## Worked problem: largest tap pitch of a resistive power rail

**Conventions.** Currents are static. Voltage drops are counted from the supply node at the top of the via stacks, and all these nodes sit at one potential. $V$ is the drop allowed in the supply path alone, without the return path.

### Problem

A long, uniform frontside copper rail is fed by identical via stacks at equal pitch $s$. The cells draw a uniform current per length. Data of the model:

| Quantity | Value |
|---|---|
| Resistance of one via stack, $R$ | 200 Ω |
| Allowed drop at any point of the rail, $V$ | 10 mV |
| Rail resistance per length, $r$ (assumed) | 40 Ω/µm |
| Load current per length, $i$ (assumed) | 2 µA/µm |

(a) Find the largest tap pitch.
(b) Split the worst drop into its via and rail parts.
(c) Which change lengthens the pitch more: halving $R$ or halving $r$?

### Solution

**Current.** Treat the rail as infinite, with point taps at $x=0,\pm s,\pm 2s,\dots$

- By periodicity each tap supplies one pitch of load, so its stack carries $is$.
- By mirror symmetry half of this flows each way. For $0<x<s$ the rail current in the $+x$ direction is

$$I(x)=i\left(\frac{s}{2}-x\right).$$

**Drop.** Add the via drop and the rail drop:

$$u(x)=Ris+\int_0^x r\,I(x')\,dx'=Ris+\frac{ri}{2}\,x(s-x).$$

Since $u''=-ri<0$ and $u'(s/2)=0$, the worst point is midway between taps:

$$u_{\max}=Ris+\frac{ris^2}{8}.$$

**Pitch.** $u_{\max}$ increases with $s$ for $s>0$, so the largest pitch satisfies $u_{\max}=V$. Multiply by $8/(ri)$:

$$s^2+\frac{8R}{r}\,s-\frac{8V}{ri}=0.$$

The positive root is

$$\boxed{\,s_{\max}=\frac{4}{r}\left[\sqrt{R^2+\frac{rV}{2i}}-R\,\right]}$$

Units: $rV/i$ has $(\Omega/\text{µm})(\text{V})/(\text{A}/\text{µm})=\Omega^2$. The bracket is in Ω, and division by Ω/µm leaves µm.

**(a) Numbers.** The square root is

$$\sqrt{(200\ \Omega)^2+\frac{(40\ \Omega/\text{µm})(10\ \text{mV})}{2\,(2\ \text{µA}/\text{µm})}}=374.2\ \Omega.$$

Hence

$$s_{\max}=\frac{4}{40\ \Omega/\text{µm}}\,\left(374.2\ \Omega-200\ \Omega\right)=17.4\ \text{µm}.$$

**(b) Split of the drop.**

- Current per stack: $is_{\max}$ = 34.8 µA.
- Via part: $Ris_{\max}$ = 6.97 mV.
- Rail part: $ris_{\max}^2/8$ = 3.03 mV.

The parts add up to the allowed 10 mV, and the via stack takes the larger one.

**(c) Two changes.** Put each change into the boxed formula, with all other data kept:

| Change | $s_{\max}$ (µm) |
|---|---|
| none | 17.4 |
| $R\to R/2$ | 23.2 |
| $r\to r/2$ | 20 |

Halving the via resistance lengthens the pitch more. Two of the given stacks in parallel at each tap provide this halving.

The curve for halved $R$ is the last to reach the allowed drop of 10 mV, at a pitch of 23.2 µm. Plotted is the worst drop $u_{\max}$ against the pitch $s$ for the three cases of the table, with $i$ = 2 µA/µm throughout and, unless halved, $R$ = 200 Ω and $r$ = 40 Ω/µm.

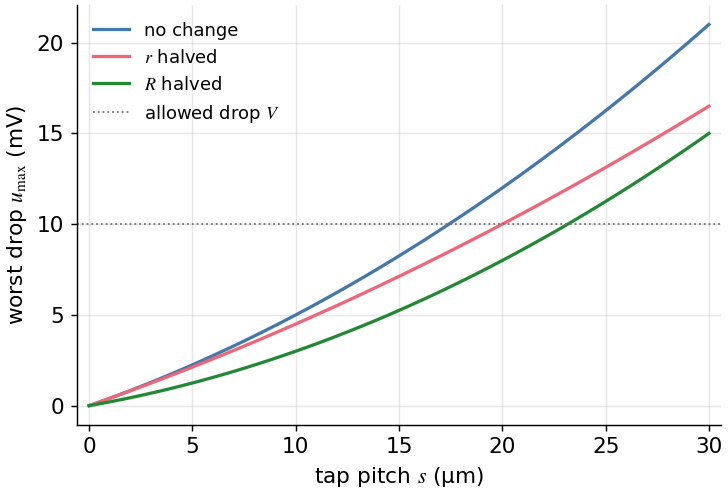

**Answer.** With the assumed $r$ and $i$, the model rail needs a tap at least every 17.4 µm.